Dear colleague,

An electron that crosses a barrier containing a weak field comes out with its spin changed in two ways: it is turned about the field, and it is tilted along the field. Each change, divided by the Larmor frequency, is a time. I derive these two times, Büttiker's Larmor clock times, from the transmission amplitude. I then show that the first equals the dwell time for a symmetric barrier and that the second dominates for an opaque rectangular one, and I evaluate both for a model gate oxide.

1. Premises and conventions

The electron moves along x and obeys the Schrödinger equation with a constant mass m, the same inside and outside the barrier. Its potential energy is

U(x) = V + u(x) for 0 < x < d,  U(x) = 0 elsewhere.  (1)

The profile u(x) is real, bounded, piecewise continuous and independent of time. The constant V sets the height. A derivative with respect to V means that the whole barrier is raised rigidly, while the profile, the thickness d and the electron's energy E stay fixed. Stationary states carry the factor exp(−iEt/ħ), with E > 0. Outside the barrier the wave number is k = √(2mE)/ħ and the speed is v = ħk/m.

The field is uniform within the barrier and zero outside. I take it to act on the spin and to leave the orbital motion alone, so that

H = p²/(2m) + U(x) − (ħω/2) χ(x) σ_z.  (2)

Here χ(x) is 1 in the barrier and 0 elsewhere, σ_x, σ_y and σ_z are the Pauli matrices, and ω > 0 is the Larmor frequency. The z axis is thus the spin direction whose energy the field lowers, and ħω is the spin splitting. The electron arrives from the left with its spin along +x, that is, in the spinor (1, 1)/√2 of the σ_z basis.

A prime denotes ∂/∂x and a star the complex conjugate. Every integral over x runs from 0 to d. The letters T and R stand for amplitudes, so the probabilities are |T|² and |R|².

2. Scattering without the field

At ω = 0 the spatial wave function obeys ψ″ = (2m/ħ²)(U − E)ψ. The solution incident from the left is

ψ₁ = exp(ikx) + R₁ exp(−ikx) for x < 0,
ψ₁ = T exp[ik(x − d)] for x > d,  (3)

and the solution incident from the right is

ψ₂ = exp[−ik(x − d)] + R₂ exp[ik(x − d)] for x > d,
ψ₂ = T₂ exp(−ikx) for x < 0.  (4)

Since U is bounded, each solution and its slope are continuous. Their values at the edges are therefore

ψ₁(0) = 1 + R₁,  ψ₁′(0) = ik(1 − R₁),
ψ₁(d) = T,  ψ₁′(d) = ikT,
ψ₂(0) = T₂,  ψ₂′(0) = −ikT₂,
ψ₂(d) = 1 + R₂,  ψ₂′(d) = −ik(1 − R₂).  (5)

For two solutions f and g at the same energy, the Wronskian W[f, g] = fg′ − f′g is independent of x, because its derivative fg″ − f″g vanishes. As U is real, ψ₁* is a solution too. I equate the values of W at x = 0 and x = d for three pairs. The pair ψ₁*, ψ₁ gives 2ik(1 − |R₁|²) = 2ik|T|², which is conservation of current:

|T|² + |R₁|² = 1.  (6)

The pair ψ₁, ψ₂ gives −2ikT₂ = −2ikT, so the transmission amplitude is the same from both sides:

T₂ = T.  (7)

The pair ψ₁*, ψ₂ then gives −2ikTR₁* = 2ikT*R₂, or

T*R₂ + TR₁* = 0.  (8)

We shall need the logarithm of T, so T must be nonzero and smooth in V. Take the solution with value 1 and slope ik at x = d. It solves a linear equation whose coefficient is linear in V, and so it depends smoothly on V. To the left of the barrier it has the form α exp(ikx) + β exp(−ikx), and the constancy of the current gives |α|² − |β|² = 1. Hence α is finite and nonzero, and T = 1/α and R₁ = β/α are smooth, with T ≠ 0. I choose the branch of ln T = ln|T| + i arg T that is continuous in V.

3. The spin of the transmitted electron

The Hamiltonian (2) commutes with σ_z, so the two spin components scatter independently. Spin up meets a barrier lowered by ħω/2 and spin down a barrier raised by the same amount. Their transmission amplitudes are those of the field-free problem at shifted heights:

T₊ = T(V − ħω/2),  T₋ = T(V + ħω/2).  (9)

The transmitted spinor is (T₊, T₋)/√2. Let P be the expectation value of the vector σ in this spinor after normalisation. Inserting the Pauli matrices gives

P_x + iP_y = 2(T₊*T₋)/(|T₊|² + |T₋|²),
P_z = (|T₊|² − |T₋|²)/(|T₊|² + |T₋|²).  (10)

A factor common to T₊ and T₋ cancels in (10), so P is fixed by their ratio. Define the real numbers a and φ by

ln T₊ − ln T₋ = a + iφ.  (11)

Divide the numerators and denominators of (10) by |T₋|². The first line becomes 2 exp(a − iφ)/[exp(2a) + 1], and the second becomes [exp(2a) − 1]/[exp(2a) + 1]. Thus

P_x = cos φ/cosh a,  P_y = −sin φ/cosh a,  P_z = tanh a.  (12)

This holds at any field strength. The phase difference φ turns the spin in the xy plane. The logarithmic ratio a of the moduli lifts it out of that plane, because one component is transmitted more strongly than the other.

To calibrate the clock, hold a spin in the same field for a known time t. Its components acquire the factors exp(+iωt/2) and exp(−iωt/2), so that a = 0, φ = ωt and P_y = −sin ωt. An in-plane angle φ in this sense of rotation therefore reads as the time φ/ω.

4. The two clock times

I define the precession time τ_y as the limit of φ/ω for ω → 0, and the alignment time τ_z as the limit of a/ω. Expand the two logarithms in (11) about V by Taylor's theorem, using (9). The even orders cancel in the difference, which leaves

a + iφ = −ħω ∂(ln T)/∂V + O(ω³).  (13)

The imaginary and real parts give the result:

τ_y = −ħ ∂(arg T)/∂V,  τ_z = −ħ ∂(ln|T|)/∂V.  (14)

Equivalently, τ_y − iτ_z = iħ ∂(ln T)/∂V. Referring the transmitted wave in (3) to another point would multiply T by a phase factor independent of V, so both times are independent of that choice.

Putting (13) into (12), you can read the times from the two transverse components of the polarisation:

P_y = −ωτ_y + O(ω³),  P_z = ωτ_z + O(ω³).  (15)

A weak field here means one for which the cubic term in (13) is small beside the linear one, and for which |a| and |φ| are much less than 1.

The total angle θ between the outgoing and incoming spin directions obeys cos θ = P_x = cos φ/cosh a. Expanding both sides to second order gives θ² = φ² + a². The limit of θ/ω is therefore

τ_T = √(τ_y² + τ_z²) = ħ |∂(ln T)/∂V|,  (16)

which I call the traversal time.

5. Wave packets and the dwell time

The dwell time of the field-free state ψ₁ is defined as the integral of its density over the barrier, divided by the incident current v:

τ_D = (1/v) ∫ |ψ₁|² dx.  (17)

To see what it measures, form the packet Ψ(x, t) = (2π)^(−1/2) ∫ A(k) ψ₁(x) exp(−iEt/ħ) dk. Take A smooth and confined to a finite interval of positive k, with ∫ |A|² dk = 1. Integrate |Ψ|² over the barrier and over all times. For two wave numbers k₁ and k₂, the time integral of the oscillating factor is 2πħ δ(E₁ − E₂) = 2π δ(k₁ − k₂)/v. The delta function removes one k integral, and

∫ dt ∫ |Ψ|² dx = ∫ |A(k)|² τ_D(k) dk.  (18)

The left side is the probability of being in the barrier, summed over time. So τ_D is the mean time spent there, with transmitted and reflected electrons counted together.

The clock readings carry over to the packet as well. Long after the collision its transmitted part consists of plane waves with amplitudes proportional to A(k)T₊(k) and A(k)T₋(k). Different plane waves are orthogonal, so the numerators and denominators in (10) are each integrated over k with the weight |A|². To first order in ω the packet then shows the averages of τ_y(k) and τ_z(k) with the normalised weight proportional to |A|²|T|². It is thus enough to continue at a single energy.

6. The clock times as integrals over the barrier

Let η = ∂ψ₁/∂V. Differentiating the field-free Schrödinger equation with respect to V gives, inside the barrier,

η″ = (2m/ħ²)(U − E)η + (2m/ħ²)ψ₁.  (19)

The incident wave and k do not depend on V. From (5), η = ∂R₁/∂V and η′ = −ikη at x = 0, while η = ∂T/∂V and η′ = ikη at x = d.

For any solution f of the field-free equation at the energy E, the terms containing U − E cancel in fη″ − f″η. The derivative of W[f, η] is then (2m/ħ²)fψ₁, and integration across the barrier yields

W[f, η](d) − W[f, η](0) = (2m/ħ²) ∫ fψ₁ dx.  (20)

First choose f = ψ₂. By (5), the Wronskian is 2ik ∂T/∂V at x = d and zero at x = 0. Multiplying (20) by ħ/(2kT) gives

τ_y − iτ_z = (1/(vT)) ∫ ψ₁ψ₂ dx.  (21)

Both clock times are thus fixed by the field-free wave functions within the barrier. For free motion, ψ₁ψ₂ = exp(ikd) = T, and (21) gives τ_y = d/v and τ_z = 0: the clock shows the time of flight.

Next choose f = ψ₁*. The Wronskian is now 2ikT* ∂T/∂V at x = d and −2ikR₁* ∂R₁/∂V at x = 0. Multiplying (20) by ħ/(2k) and using (17) gives

τ_D = iħ (T* ∂T/∂V + R₁* ∂R₁/∂V).  (22)

Where R₁ ≠ 0, the argument of sections 3 and 4 applies to the reflected spin too. It defines times τ_yR and τ_zR by (14) with R₁ in place of T. The real and imaginary parts of (22) then read

τ_D = |T|² τ_y + |R₁|² τ_yR,
0 = |T|² τ_z + |R₁|² τ_zR.  (23)

The dwell time is therefore the mean of the two precession times, weighted by the probabilities of the two outcomes. The second line expresses conservation of σ_z. The incident electron has P_z = 0, and the alignment gained by the transmitted part is balanced by the opposite alignment of the reflected part.

7. The symmetric barrier

Suppose that u(d − x) = u(x). Then ψ₁(d − x) solves the same equation and has the form (4), so it is ψ₂, and R₂ = R₁. Equation (8) now says that T*R₁ has no real part. We may therefore write R₁ = iρT with ρ real and smooth in V, and (6) becomes (1 + ρ²)|T|² = 1. The bracket in (22) is

(1 + ρ²) T* ∂T/∂V + |T|² ρ ∂ρ/∂V = ∂(ln T)/∂V + |T|² ρ ∂ρ/∂V.

The last term is real, so after multiplication by iħ it adds nothing to the real part of (22). Since τ_D is real, what remains is −ħ ∂(arg T)/∂V, that is,

τ_y = τ_D for a symmetric barrier.  (24)

No assumption about the height or thickness entered, so (24) holds above the barrier top as well as below it.

Without symmetry, (8) gives R₂ = −R₁*T/T*. Hence |R₂| = |R₁| and, up to a constant, arg R₁ + arg R₂ = 2 arg T. The precession times for reflection from the two sides therefore add up to 2τ_y. Add the first line of (23) to its counterpart for incidence from the right, and use (6):

τ_y = ½ [τ_D(from the left) + τ_D(from the right)].  (25)

If the reflection vanishes, (22) and its counterpart give this directly. For a general profile, then, the precession of the transmitted spin measures the mean of the two dwell times.

8. The rectangular barrier

Now set u = 0 and take 0 < E < V. Define

κ = √(2m(V − E))/ħ,  S = sinh κd,  C = cosh κd,
λ = (κ² − k²)/(2kκ),  μ = (κ² + k²)/(2kκ),

so that μ² = 1 + λ². The solution in the barrier that has the value and slope (5) at x = d is

ψ₁ = T [cosh κ(x − d) + (ik/κ) sinh κ(x − d)].  (26)

Matching at x = 0 gives 1 + R₁ = T[C − i(k/κ)S] and 1 − R₁ = T[C + i(κ/k)S]. The sum and the difference of these equations yield

T = 1/(C + iλS),  R₁ = −iμST.  (27)

Since C² + λ²S² = 1 + μ²S², the modulus and phase are

ln|T| = −½ ln(1 + μ²S²),  arg T = −arctan(λ tanh κd).  (28)

These depend on V through κ. From the definitions, ∂κ/∂V = m/(ħ²κ), ∂λ/∂κ = μ/κ and ∂μ/∂κ = λ/κ. The operation −ħ ∂/∂V in (14) thus becomes −(m/(ħκ)) ∂/∂κ.

For the phase, the κ derivative of λ tanh κd is (μ/κ)S/C + λd/C². The derivative of the arctangent divides this by 1 + λ²S²/C². Multiplying numerator and denominator by C² gives

τ_y = (m/(ħκ)) (λd + μSC/κ)/(1 + μ²S²).  (29)

For the modulus, the κ derivative of μ²S²/2 is λμS²/κ + μ²SCd, so

τ_z = (m/(ħκ)) (λμS²/κ + μ²SCd)/(1 + μ²S²).  (30)

We can confirm (24) directly. By (26), |ψ₁|² = |T|²[cosh² κ(x − d) + (k/κ)² sinh² κ(x − d)]. The squared hyperbolic cosine integrates to SC/(2κ) + d/2, and the squared hyperbolic sine to SC/(2κ) − d/2. Collecting terms,

∫ |ψ₁|² dx = |T|² (k/κ)(λd + μSC/κ).  (31)

Division by v = ħk/m reproduces (29).

9. Thin and opaque barriers

Hold E and V fixed and vary the thickness. For d → 0, put S ≈ κd and C ≈ 1, and use λ + μ = κ/k. Equations (29) and (30) give, to leading order, τ_y = d/v and τ_z = mVd²/(2ħE). The ratio τ_z/τ_y vanishes with d, so for a thin barrier the spin change is mainly precession.

For the opposite limit, use |R₁|² = μ²S²/(1 + μ²S²) to rewrite the two times as

τ_y = (m/(ħκ)) [|R₁|² (coth κd)/(μκ) + |T|² λd],
τ_z = (m/(ħκ)) |R₁|² [d coth κd + λ/(μκ)].  (32)

As κd → ∞, the probability |T|² behaves as (4/μ²) exp(−2κd). Both |R₁|² and coth κd then differ from 1 by terms of order exp(−2κd). Also κ² + k² = (2m/ħ²)V, which gives λ/μ = (V − 2E)/V and m/(ħμκ²) = ħk/(Vκ). Apart from remainders of order d exp(−2κd),

τ_y = (ħ/V) √(E/(V − E)),
τ_z = (md/(ħκ)) [1 + (V − 2E)/(Vκd)].  (33)

The precession time, and with it the dwell time, saturates at a value independent of the thickness. The alignment time grows linearly with d, and its ratio to

τ₀ = md/(ħκ)

tends to 1. This τ₀ is the time needed to cover the distance d at the speed ħκ/m. It comes from the factor exp(−κd) in |T|: the two spin components decay with constants that differ by mω/(ħκ) to first order in ω, and over the distance d that difference builds up to a = ωτ₀.

Finally, (33) shows that τ_y/τ_z behaves as 1/(μκd) and tends to zero. With τ_T = τ_z √(1 + τ_y²/τ_z²) from (16), we obtain

τ_T/τ_z → 1 and τ_T/τ₀ → 1 as κd → ∞.  (34)

For an opaque rectangular barrier the alignment dominates the total change of the spin, and the traversal time approaches md/(ħκ) in ratio.

10. Numbers for a model gate oxide

Take a rectangular barrier as a model of a thin gate oxide between two conducting electrodes at equal potential. I assume a height V = 3 eV, a thickness d = 1 nm, and a mass of 0.5 times the free-electron mass in both oxide and electrodes. I also assume a spin splitting ħω = 1 meV confined to the oxide. The results belong to this model. Let the electron arrive with E = 0.5 eV.

Then k = 2.56 nm⁻¹, κ = 5.73 nm⁻¹ and κd = 5.73, and the transmission probability is |T|² = 2.35 × 10⁻⁵. Equations (29), (30) and (16) give

τ_y = 0.0981 fs,
τ_z = 0.8418 fs,
τ_T = 0.8475 fs.

Numerical integration of the density in (17) gives τ_D = 0.0981 fs, equal to τ_y as (24) requires. The opaque-barrier time is τ₀ = 0.754 fs, and the bracket in (33) multiplies it by 1.116 to give the alignment time. Including the precession raises τ_T above τ_z by 0.68 percent.

The assumed splitting corresponds to ω = 1.52 × 10¹² s⁻¹. Evaluating (27) at the two heights (9) and inserting the amplitudes in (10), with no expansion in ω, gives the polarisation of the transmitted electrons:

P_y = −1.49 × 10⁻⁴,  P_z = 0.00128.

The quotients −P_y/ω and P_z/ω differ from τ_y and τ_z by the relative amounts 8.0 × 10⁻⁷ and 5.4 × 10⁻⁷, so this field is weak in the sense of section 4.

Now double the thickness to 2 nm. The transmission probability falls to 2.49 × 10⁻¹⁰. The precession time changes by 0.016 percent, while the alignment time rises to 1.60 fs. In the transmitted electrons you would find the in-plane angle ωτ_y still at 1.49 × 10⁻⁴ rad, and the tilt ωτ_z along the field increased from 0.00128 rad to 0.00242 rad.

The plot below shows the times (29), (30) and (16), together with τ₀, against the thickness on logarithmic axes, with V = 3 eV, E = 0.5 eV and the mass held fixed. In a thin barrier τ_y grows as d and τ_z as d², so τ_T follows the precession time; the two clock times cross somewhat below κd = 1, that is, below d = 0.17 nm. In thicker barriers τ_y settles at the value 0.0981 fs given by (33), while τ_z and τ_T keep growing and approach τ₀ in ratio.

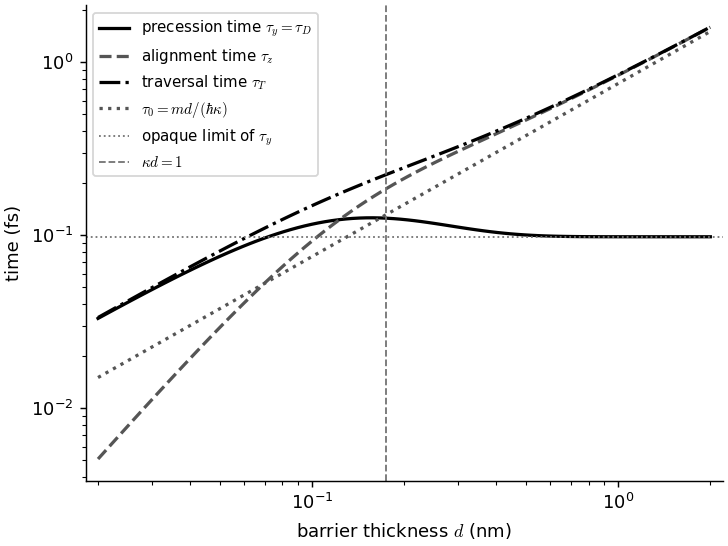

With best wishes